Dear colleague,

The inner thickness $H$ of your vapour chamber has to be shared between a wick of thickness $w$ and a vapour gap of thickness $d$. The sum of the two viscous pressure drops is least when

$$
d^2 = s\,w,\qquad s = 6\sqrt{\frac{K\nu_v}{\nu_l}},\qquad w+d=H,
$$

and therefore when

$$
d=\frac{\sqrt{s^2+4sH}-s}{2}.
$$

Here $K$ is the permeability of the wick, and $\nu_l$ and $\nu_v$ are the kinematic viscosities of liquid and vapour. Since $K$ is an area and $\nu_v/\nu_l$ a pure number, $s$ is a length. Below are two derivations. The first solves for the velocity profile and differentiates. The second uses a force balance and an inequality, with neither a velocity profile nor a derivative of the pressure drop.

## The chamber and the quantity to be minimised

The chamber is flat and horizontal, with width $b$ and length $L$. The wick covers one plate, and the vapour fills the gap between the wick and the other plate. Both thicknesses are uniform. Heat enters near $x=0$ and leaves near $x=L$.

Let $m(x)\ge 0$ be the mass of vapour that crosses the section at $x$ per unit time, towards the condenser. The chamber is closed and steady, so the same mass flow returns through the wick at every section. The heat load fixes $m(x)$, which is taken not to depend on how $H$ is divided.

I count both pressure drops as positive along their own flow:

$$
\Delta p_v=p_v(0)-p_v(L),\qquad \Delta p_l=p_l(L)-p_l(0).
$$

The menisci carry the pressure difference $p_v-p_l$. Between evaporator and condenser this difference changes by

$$
[p_v-p_l](0)-[p_v-p_l](L)=\Delta p_v+\Delta p_l .
$$

The sum of the drops is thus the capillary pressure difference that the wick must supply, and it is the quantity to be minimised.

The liquid obeys Darcy's law in a saturated wick. With superficial speed $U_l$, dynamic viscosity $\mu_l$ and pressure gradient of magnitude $G_l$,

$$
U_l=\frac{K G_l}{\mu_l},\qquad m=\rho_l U_l\,w\,b
\quad\Longrightarrow\quad
G_l=\frac{\nu_l\,m}{K\,w\,b}.
$$

Both routes use this relation. They part at the vapour.

## First route: velocity profile and derivative

**The vapour flow.** Let $y$ run from the wick surface, $y=0$, to the opposite plate, $y=d$. The flow is laminar and locally fully developed, its inertia is left out, and its velocity $u$ vanishes on both surfaces. With $G=-dp_v/dx$,

$$
\mu_v\frac{d^2u}{dy^2}=-G,\qquad u(0)=u(d)=0 .
$$

Two integrations and the two boundary conditions give

$$
u(y)=\frac{G}{2\mu_v}\,y(d-y).
$$

The mass flow follows by integration over the gap:

$$
m=\rho_v b\int_0^d u\,dy=\frac{\rho_v b\,G\,d^3}{12\mu_v}
\quad\Longrightarrow\quad
G=\frac{12\,\nu_v\,m}{b\,d^3}.
$$

**The total drop.** Write $J=\int_0^L m(x)\,dx$. Integrating both gradients along the chamber gives

$$
\Delta p_v+\Delta p_l=\frac{J}{b}\,F,\qquad
F=\frac{\nu_l}{K\,w}+\frac{12\,\nu_v}{d^3}.
$$

The factor $J/b$ is positive and independent of the split. It is therefore enough to minimise $F$, and the heat load drops out of the optimum.

**The minimum.** Put $w=H-d$ with $0<d<H$. Then

$$
\frac{dF}{dd}=\frac{\nu_l}{K(H-d)^2}-\frac{36\,\nu_v}{d^4}.
$$

The first term is the liquid's loss when the wick gets thinner. The second is the vapour's gain when the gap gets wider. They cancel when

$$
d^4=\frac{36K\nu_v}{\nu_l}\,(H-d)^2=s^2w^2 .
$$

Both $d^2$ and $s\,w$ are positive, so the square root is $d^2=s\,w$. The second derivative is

$$
\frac{d^2F}{dd^2}=\frac{2\nu_l}{K(H-d)^3}+\frac{144\,\nu_v}{d^5}>0 ,
$$

so $F$ is strictly convex on the whole interval, and its stationary point is its one minimum.

**The gap.** Inserting $w=H-d$ gives

$$
d^2+s\,d-sH=0 .
$$

The product of the two roots is $-sH<0$, so one root is positive:

$$
d=\frac{\sqrt{s^2+4sH}-s}{2}.
$$

The polynomial equals $-sH<0$ at $d=0$ and $H^2>0$ at $d=H$. The positive root therefore lies between $0$ and $H$, and the wick keeps a positive thickness.

## Second route: force balance and inequality

**The vapour flow.** Measure $\eta$ from the midplane of the gap, so that the surfaces lie at $\eta=\pm d/2$. Take the slab of vapour between $-\eta$ and $\eta$. Per unit width and length, the pressure gradient pushes it with $2\eta G$, while shear on its two faces holds it back with $2\tau$. Without inertia these balance, so $\tau=G\eta$. For a Newtonian vapour this means

$$
\frac{du}{d\eta}=-\frac{G\eta}{\mu_v}.
$$

The volume flow per unit width follows from integration by parts:

$$
\int_{-d/2}^{d/2}u\,d\eta
=\Big[\eta u\Big]_{-d/2}^{d/2}-\int_{-d/2}^{d/2}\eta\,\frac{du}{d\eta}\,d\eta
=\frac{G}{\mu_v}\int_{-d/2}^{d/2}\eta^2\,d\eta
=\frac{G\,d^3}{12\mu_v}.
$$

The bracket vanishes because the vapour does not slip. Multiplying by $\rho_v b$ gives the mass flow, and hence $G=12\nu_v m/(b\,d^3)$.

**The bound.** Set $A=\nu_l/K$ and $B=12\nu_v$. The integrated pressure drop is again $J/b$ times

$$
F=\frac{A}{w}+\frac{B}{d^3}.
$$

Choose any $\lambda>0$ and charge each layer a price $\lambda$ per unit thickness. The inequality between arithmetic and geometric means, applied to two positive terms, gives

$$
\frac{A}{w}+\lambda w\;\ge\;2\sqrt{A\lambda},
\qquad\text{with equality when } w^2=\frac{A}{\lambda}.
$$

For the vapour, split the charge into three equal parts and apply the inequality to four positive terms:

$$
\frac{B}{d^3}+\frac{\lambda d}{3}+\frac{\lambda d}{3}+\frac{\lambda d}{3}
\;\ge\;4\left(\frac{B\lambda^3}{27}\right)^{1/4},
\qquad\text{with equality when } d^4=\frac{3B}{\lambda}.
$$

The powers of $d$ cancel in the geometric mean, which is why three parts are needed. Add the two inequalities and use $w+d=H$:

$$
F\;\ge\;2\sqrt{A\lambda}+4\left(\frac{B\lambda^3}{27}\right)^{1/4}-\lambda H .
$$

The right side contains neither $w$ nor $d$. For each $\lambda$ it is a lower bound on $F$ for every possible split.

**The bound is reached.** Both equalities can hold together if their thicknesses fill the chamber:

$$
\sqrt{\frac{A}{\lambda}}+\left(\frac{3B}{\lambda}\right)^{1/4}=H .
$$

As $\lambda$ grows from zero to infinity, the left side falls continuously from infinity to zero. Exactly one $\lambda$ therefore satisfies the condition. At the corresponding split $F$ equals its lower bound. At any other split at least one inequality is strict, and $F$ is larger.

**The gap.** Eliminating $\lambda$ from the equality conditions gives

$$
\frac{d^4}{w^2}=\frac{3B}{A}=\frac{36K\nu_v}{\nu_l}=s^2 ,
$$

so $d^2=s\,w=s(H-d)$. Completing the square,

$$
\left(d+\frac{s}{2}\right)^2=sH+\frac{s^2}{4},
$$

and the positive root is the gap found by the first route.

## What the optimum says

**The two drops are in general unequal.** At the optimum $A/w=\lambda w$ and $B/d^3=\lambda d/3$, so

$$
\frac{\Delta p_l}{\Delta p_v}=\frac{3w}{d}.
$$

A design that balances the two drops is optimal if and only if $d=3w$.

**Thin chambers give a larger share to the vapour.** The gap can be rewritten as

$$
\frac{d}{H}=\frac{2}{1+\sqrt{1+4H/s}} .
$$

This fraction rises towards one as $H/s$ falls to zero. At $H=2s$ the layers are equally thick, and below that thickness the gap takes more than half.

**Thickness is worth a definite amount.** At the optimum $F=\lambda(w+d/3)$. If $H$ changes and the split follows, then $dF/dH=-\lambda$, because both layers have the same marginal value $\lambda$. Hence

$$
-\frac{d\ln F}{d\ln H}=\frac{3H}{3w+d},
$$

which lies between 1 and 3.

**The gap depends weakly on the permeability.** Differentiating $d^2+sd-sH=0$ with $s\propto\sqrt K$ gives

$$
\frac{d\ln d}{d\ln K}=\frac{w}{4w+2d}<\frac14 .
$$

## Numbers for your chamber

Take the inner thickness of 0.5 mm at 350 K. The fluid is a model of water: its molecular mass is 18.015 amu, and its other properties are assumed. The assumed vapour pressure is 40000 Pa, the assumed dynamic viscosity of the vapour 1.1 × 10⁻⁵ kg/(m s), and the assumed kinematic viscosity of the liquid 4 × 10⁻⁷ m²/s. The wick has an assumed permeability of 5 × 10⁻¹¹ m².

With the vapour treated as an ideal gas, $\rho_v=p\,m_w/(k_BT)$, where $p$ is the vapour pressure and $m_w$ the molecular mass. This gives a density of 0.248 kg/m³ and $\nu_v=\mu_v/\rho_v$ = 4.44 × 10⁻⁵ m²/s. The characteristic length is $s$ = 0.447 mm, and the best division is

- vapour gap $d$ = 0.299 mm,
- wick $w$ = 0.201 mm.

For the pressures, assume a width of 50 mm, a greatest mass flow $m_0$ of 5 × 10⁻⁶ kg/s, and an effective length $J/m_0$ of 60 mm. The table compares the optimum with two other splits of the same chamber.

| Vapour gap (mm) | Wick (mm) | Sum of drops (Pa) | Relative to optimum |
|---|---|---|---|
| 0.2 | 0.300 | 560 | 1.56 |
| 0.299 | 0.201 | 358 | 1 |
| 0.4 | 0.100 | 530 | 1.48 |

At the optimum the liquid accounts for 239 Pa and the vapour for 119 Pa, a ratio of 2.01. The exponent $3H/(3w+d)$ is 1.66. If the permeability were twice the assumed value, the best gap would be 1.10 times as wide.

How much does the pressure drop suffer if the gap misses its best width? The plot shows both drops and their sum against $d$, with the inner thickness held at 0.5 mm, the permeability at 5 × 10⁻¹¹ m² and the fluid, chamber width, mass flow and effective length as above. The sum is flat near its minimum but climbs steeply towards either end, through the vapour when the gap is narrow and through the liquid when the wick is thin; the minimum lies at a wider gap than the crossing where the two drops are equal.

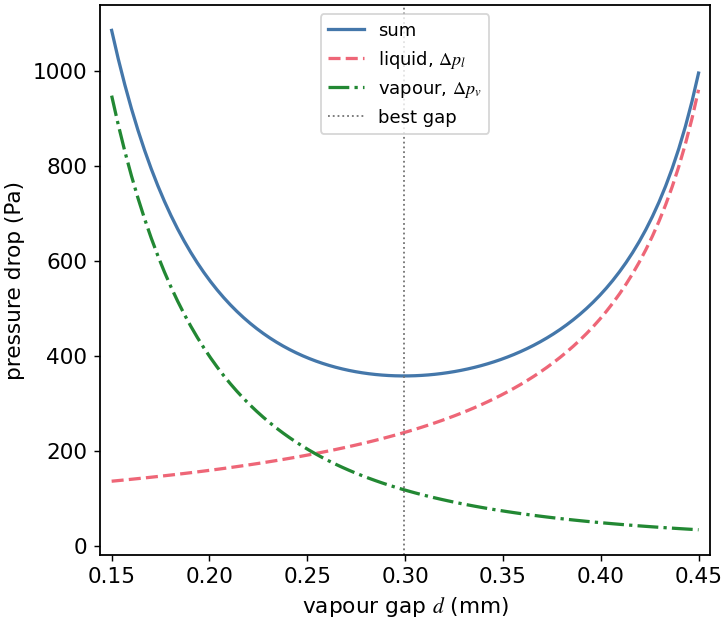

Two premises can be tested within the model. For the parabolic profile, the momentum flux per unit area is $\tfrac65\rho_vU^2$, where $U$ is the mean vapour speed. It is zero at the sealed end and reaches 0.540 Pa at the section of greatest flow, which is less than one hundredth of the vapour's viscous drop. That drop is in turn less than one hundredth of the vapour pressure, which supports the use of a constant vapour density.

## What each route assumes

Both routes share these premises:

- The chamber is closed, steady and horizontal, with uniform $w$ and $d$ and no variation across its width.
- The mass flow $m(x)$ is set by the heat load and does not depend on the split.
- The wick is saturated and obeys Darcy's law, with a permeability independent of its thickness.
- The vapour is Newtonian and laminar, with constant properties, no inertia and no slip at either surface.
- Shear from the vapour does not alter the liquid flow in the wick.

**The first route** also assumes that the vapour's momentum equation can be solved for $u(y)$, and that $F$ can be differentiated twice. Convexity then turns a local condition into a global minimum.

**The second route** also assumes that the midplane is a plane of symmetry, which follows from equal no-slip conditions and a uniform viscosity. Its optimisation needs positive thicknesses and the two power laws $1/w$ and $1/d^3$, but no derivative of $F$. The global minimum follows directly from the bound and its equality conditions.

The routes are thus independent in how they obtain the vapour's resistance and in how they find the minimum. They are not independent tests of Darcy's law or of the no-slip condition, since both take these as given.